# Bulging threshold of molten solder on a long narrow trace

**Statement.** A molten bead lies along a straight trace of width $w$, with its two contact lines pinned at the trace edges. Its contact angle is $\theta$, its surface tension $\gamma$, and gravity is neglected. The excess pressure of the uniform bead is

$$p=\frac{2\gamma\sin\theta}{w}.$$

An infinitely long bead is unstable to long-wave bulging when $\theta>\pi/2$, or equivalently when its section area exceeds

$$A_c=\frac{\pi w^2}{8}.$$

For $\theta>\pi/2$ the unstable wavelengths are those longer than

$$\lambda_c=\frac{\pi w}{\sin\theta\,\sqrt{1-(\pi/2\theta)^2}}.$$

**Conventions and premises.**

- The angle $\theta$ is measured through the liquid, in radians unless degrees are named, with $0<\theta<\pi$.
- The pressure $p$ is counted from the ambient pressure.
- The coordinate $z$ runs along the trace.
- The liquid has constant volume and constant $\gamma$. The trace is flat, rigid and insoluble, and the contact lines stay at its edges at every angle considered.
- "Unstable" means that some small displacement of the free surface lowers the surface energy at fixed volume. "Stable" means that every small displacement allowed by the constraints raises it at second order.

The proof proceeds in five problems. A sixth applies the result to a seal-ring segment.

## Problem 1. Shape and pressure of the uniform bead

Show that the section is a circular segment with

$$R=\frac{w}{2\sin\theta},\qquad A=\frac{w^2(\theta-\sin\theta\cos\theta)}{4\sin^2\theta},\qquad p=\frac{2\gamma\sin\theta}{w},$$

and that its apex height is $H=\tfrac{w}{2}\tan(\theta/2)$.

**Solution.** Without gravity the pressure is the same everywhere in the liquid at rest. By Laplace's law the surface then has constant total curvature. A uniform bead has no curvature along $z$, so its section is an arc of a circle of radius $R$, and $p=\gamma/R$.

Let $\varphi$ be the polar angle about the circle's centre, counted from the apex. The tangent at $\varphi$ is inclined by $\varphi$ to the horizontal, so the arc meets the trace at $\varphi=\pm\theta$. The half-width is therefore $R\sin\theta=w/2$. This gives $R$, and with it $p$.

The height above the trace is $R(\cos\varphi-\cos\theta)$, and the horizontal coordinate is $R\sin\varphi$. Integration along the arc gives the area, also when the bead overhangs its edges:

$$A=\int_{-\theta}^{\theta}R(\cos\varphi-\cos\theta)\,R\cos\varphi\,d\varphi
=R^2(\theta-\sin\theta\cos\theta).$$

Inserting $R$ yields the stated area. At $\varphi=0$ the height is

$$H=R(1-\cos\theta)=\frac{w}{2}\,\frac{1-\cos\theta}{\sin\theta}=\frac{w}{2}\tan\frac{\theta}{2}.$$

## Problem 2. Pressure as a function of the amount of liquid

Show that $A$ increases with $\theta$ throughout $0<\theta<\pi$, and that

$$\frac{dp}{dA}=\frac{4\gamma\cos\theta\,\sin^3\theta}{w^3(\sin\theta-\theta\cos\theta)}.$$

Deduce that $p$ is greatest at $A=\pi w^2/8$.

**Solution.** Write the area as $A=\tfrac{w^2}{4}(\theta/\sin^2\theta-\cot\theta)$. Differentiation gives

$$\frac{dA}{d\theta}=\frac{w^2}{4}\left(\frac{2}{\sin^2\theta}-\frac{2\theta\cos\theta}{\sin^3\theta}\right)
=\frac{w^2(\sin\theta-\theta\cos\theta)}{2\sin^3\theta}.$$

The function $\sin\theta-\theta\cos\theta$ vanishes at $\theta=0$ and has the derivative $\theta\sin\theta$, which is positive on $0<\theta<\pi$. Hence $dA/d\theta>0$, and each section area belongs to one angle.

The pressure obeys $dp/d\theta=2\gamma\cos\theta/w$. Dividing this by $dA/d\theta$ gives the stated slope. Every factor in it except $\cos\theta$ is positive, so $p$ rises with $A$ for $\theta<\pi/2$ and falls with $A$ for $\theta>\pi/2$. The maximum lies at $\theta=\pi/2$, where the area formula gives

$$A_c=\frac{w^2}{4}\cdot\frac{\pi}{2}=\frac{\pi w^2}{8}.$$

## Problem 3. Why a falling pressure causes bulging

Show that the surface energy $E$ per unit length of the uniform bead satisfies $dE/dA=p$. Then show that an infinitely long bead with $dp/dA<0$ is unstable.

**Solution.** The wetted area is fixed by pinning, so its energy is a constant that may be dropped. The free arc has length $2R\theta$, hence

$$E=2\gamma R\theta=\frac{\gamma w\theta}{\sin\theta},\qquad
\frac{dE}{d\theta}=\frac{\gamma w(\sin\theta-\theta\cos\theta)}{\sin^2\theta}.$$

Dividing by $dA/d\theta$ from Problem 2 gives $dE/dA=2\gamma\sin\theta/w=p$.

Now redistribute the liquid along the trace so that

$$A(z)=A_0+a\cos kz,$$

with each section kept a circular segment on the same base. The volume per wavelength is unchanged. Averaged over a wavelength, the term linear in $a$ vanishes and the mean of $\cos^2kz$ is $1/2$. To second order in $a$, the sections contribute the mean energy change

$$\Delta E=\frac{a^2}{4}\,\frac{dp}{dA}\bigg|_{A_0}.$$

The surface is also inclined along $z$. Its slope is proportional to $ak$, and the slope enters the area element quadratically, so this contribution is proportional to $a^2k^2$. In an infinitely long bead $k$ can be chosen as small as desired. If $dp/dA<0$, a sufficiently small $k$ makes the total change negative, and the bead is unstable.

By Problem 2 this happens for every $\theta>\pi/2$. In terms of flow, a slightly fuller section then has the lower pressure and draws liquid from its leaner neighbours.

## Problem 4. All small displacements

Show that a displacement with wave number $k>0$ can lower the energy if and only if

$$k^2R^2<1-\left(\frac{\pi}{2\theta}\right)^2 .$$

Deduce that the infinitely long bead is stable against every wave number $k>0$ when $\theta\le\pi/2$, and find $\lambda_c$.

**Solution.** Describe the free surface by

$$r(\varphi,z)=R+\eta(\varphi,z),$$

where $r$ is the distance from the axis of the undisturbed cylinder. Pinning requires $\eta=0$ at $\varphi=\pm\theta$. Subscripts on $r$ and $\eta$ denote partial derivatives.

*Energy at fixed volume.* The area element is $\sqrt{r^2(1+r_z^2)+r_\varphi^2}\,d\varphi\,dz$. The volume is $\int\!\!\int \tfrac12 r^2\,d\varphi\,dz$ plus a constant, because the triangle between the axis and the two edges does not change. At fixed volume, the change of surface energy equals the change of

$$\mathcal F=\int\!\!\int\left[\gamma\sqrt{r^2(1+r_z^2)+r_\varphi^2}-\frac{\gamma}{R}\,\frac{r^2}{2}\right]d\varphi\,dz .$$

To second order the root is $R+\eta+\eta_\varphi^2/(2R)+R\eta_z^2/2$, and $r^2/(2R)$ is $R/2+\eta+\eta^2/(2R)$. The linear terms cancel, which confirms equilibrium. What remains is

$$\mathcal F_2=\frac{\gamma}{2R}\int\!\!\int\left(\eta_\varphi^2+R^2\eta_z^2-\eta^2\right)d\varphi\,dz .$$

*Role of the volume constraint.* To first order the volume changes by $R\int\!\!\int\eta\,d\varphi\,dz$. This vanishes for any displacement proportional to $\cos kz$ with $k>0$, taken over whole wavelengths. The second-order remainder of the volume is restored by a displacement of second order. Since $\mathcal F$ has no linear term, that correction does not alter $\mathcal F_2$.

*Modes.* Displacements that vanish at both edges are sums of the functions

$$\sin\frac{m\pi(\varphi+\theta)}{2\theta}\,\cos kz,\qquad m=1,2,3,\dots,$$

and of the same functions with $\sin kz$. They are orthogonal, and so are their derivatives, so $\mathcal F_2$ is a sum of separate contributions. Each has the sign of

$$\left(\frac{m\pi}{2\theta}\right)^2+k^2R^2-1 .$$

For $m\ge2$ the first term is at least $(\pi/\theta)^2$, which exceeds 1 because $\theta<\pi$. These modes raise the energy. The mode $m=1$ is $\cos(\pi\varphi/2\theta)\cos kz$. With unit amplitude it contributes, per wavelength $2\pi/k$,

$$\mathcal F_2=\frac{\pi\gamma\theta}{2Rk}\left[\left(\frac{\pi}{2\theta}\right)^2+k^2R^2-1\right].$$

The bracket is negative exactly under the stated condition.

*Threshold.* For $\theta\le\pi/2$ the first term is at least 1, so the bracket is positive for every $k>0$. For $\theta>\pi/2$ the bracket is negative at small $k$ and vanishes at

$$k_c=\frac1R\sqrt{1-\left(\frac{\pi}{2\theta}\right)^2}.$$

With $R=w/(2\sin\theta)$, the cut-off wavelength $\lambda_c=2\pi/k_c$ takes the form given in the opening statement. Together with Problem 3 this places the threshold of the infinitely long bead at $\theta=\pi/2$.

## Problem 5. A segment of finite length

Let the bead end at two planes $z=0$ and $z=L$ that act as mirrors, so that $\eta_z=0$ there. Let $L/w$ be large enough that the left side of the equation below exceeds its right side at some angle between $\pi/2$ and $\pi$. Show that, as liquid is added to a bead with $\theta<\pi/2$, bulging begins at the smallest angle $\theta_L>\pi/2$ that solves

$$1-\left(\frac{\pi}{2\theta_L}\right)^2=\left(\frac{\pi w}{2L\sin\theta_L}\right)^2,$$

and that for $w\ll L$, to leading order,

$$\theta_L-\frac{\pi}{2}=\frac{\pi^3w^2}{16L^2}.$$

**Solution.** The mirror condition permits $\cos kz$ with $k=n\pi/L$ and $n=0,1,2,\dots$

The case $n=0$ is a displacement uniform along $z$, and it must preserve the section area. A circular arc is the shortest curve that joins the two edges and encloses a given area with the base. To see this, complete the circle with its other arc: a shorter replacement would enclose the same total area with less perimeter than a circle, against the isoperimetric theorem. Uniform displacements therefore cannot lower the energy.

For $n\ge1$ the integral of $\cos(n\pi z/L)$ over the segment vanishes, so the volume is preserved to first order and the criterion of Problem 4 applies. The smallest wave number, $k=\pi/L$, is the first to satisfy it. Setting $k^2R^2$ equal to $1-(\pi/2\theta)^2$ and inserting $R=w/(2\sin\theta)$ gives the equation for $\theta_L$.

The criterion can be written as $\sin^2\theta\,[1-(\pi/2\theta)^2]>(\pi w/2L)^2$. It fails for $\theta\le\pi/2$. For $\pi/2<\theta<\pi$ the logarithm of its left side is concave, and by the premise on $L/w$ the left side exceeds the constant right side at some angle. The criterion is therefore first satisfied immediately beyond the smallest solution $\theta_L$.

For small $w/L$ put $\theta_L=\pi/2+\varepsilon$. The left side is $1-(1+2\varepsilon/\pi)^{-2}=4\varepsilon/\pi$ to first order in $\varepsilon$. On the right, $\sin\theta_L=1$ to the same order, which leaves $\pi^2w^2/(4L^2)$. Solving for $\varepsilon$ gives the stated shift. It tends to zero as $w/L\to0$, in agreement with the infinitely long bead.

## Problem 6. Indium on a gold seal-ring segment

A straight gold seal-ring segment is 5 µm wide and 200 µm long and carries molten indium. Model the system by the premises above, with mirror planes at the segment ends and an assumed surface tension of 0.5 N/m. The fill is expressed as $h=A/w$, the liquid volume divided by the trace area. Find the threshold fill, and decide whether fills of 1.6 µm and 2.8 µm remain uniform.

**Solution.** *Threshold.* For an infinitely long trace the threshold fill is

$$h_c=\frac{A_c}{w}=\frac{\pi w}{8}.$$

Here it equals 1.9635 µm, with a section area of 9.817 µm². At this point the section is a half-disc of height $w/2$, or 2.5 µm, and the model pressure has its maximum $2\gamma/w$, or 200.0 kPa.

The finite length moves the threshold angle to 90.069 degrees by the full equation of Problem 5. The corresponding fill is 1.9665 µm. The threshold angle and fill contain no surface tension, so the assumed $\gamma$ affects the pressures alone.

*The two fills.* The angle follows from the area formula of Problem 1, written as

$$\frac{h}{w}=\frac{\theta-\sin\theta\cos\theta}{4\sin^2\theta}.$$

Its numerical solution, inserted into the pressure formula, gives:

| Fill $h$ (µm) | Section area (µm²) | $\theta$ (degrees) | $p$ (kPa) | Uniform bead |
|---|---|---|---|---|
| 1.6 | 8.00 | 80.61 | 197.3 | stable |
| 2.8 | 14.0 | 105.1 | 193.1 | unstable |

The smaller fill has $\theta<\pi/2$ and stays uniform. The larger fill has $\theta>\theta_L$. It contains more liquid at a lower pressure, which is the falling branch found in Problem 2.

The pressure climbs to its maximum at $h_c$ and falls beyond it, with the smaller fill on the rising branch and the larger fill on the falling one. The curve gives $p$ of the uniform bead against the fill $h$, with the trace width held at 5 µm and the assumed surface tension at 0.5 N/m.

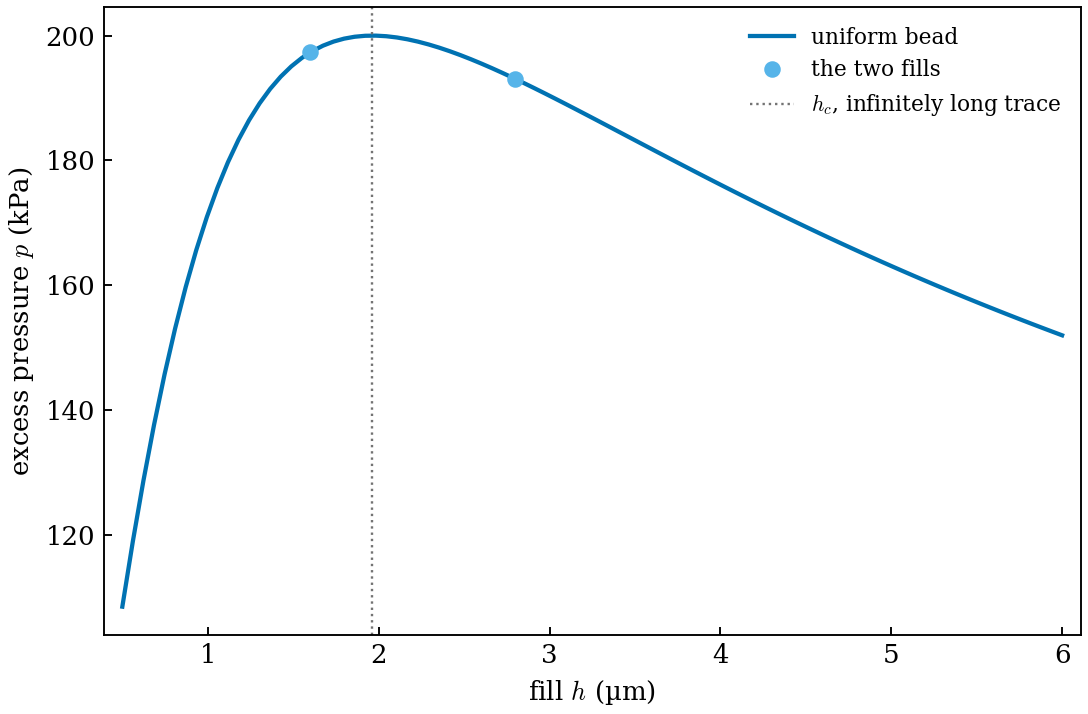

*Unstable wavelengths.* For the larger fill, the formula for $\lambda_c$ gives 31.5 µm. The modes of the segment have wavelengths $2L/n$, so the unstable ones satisfy $n<2L/\lambda_c$. These are the modes from $n=1$ to $n=$ 12, and the uniform bead bulges.

Within this model, as liquid is added to the segment from a fill with $\theta<\pi/2$, the uniform indium bead first becomes unstable at a fill of 1.967 µm. For an infinitely long trace of the same width the threshold is $\theta=\pi/2$, or $A=\pi w^2/8$.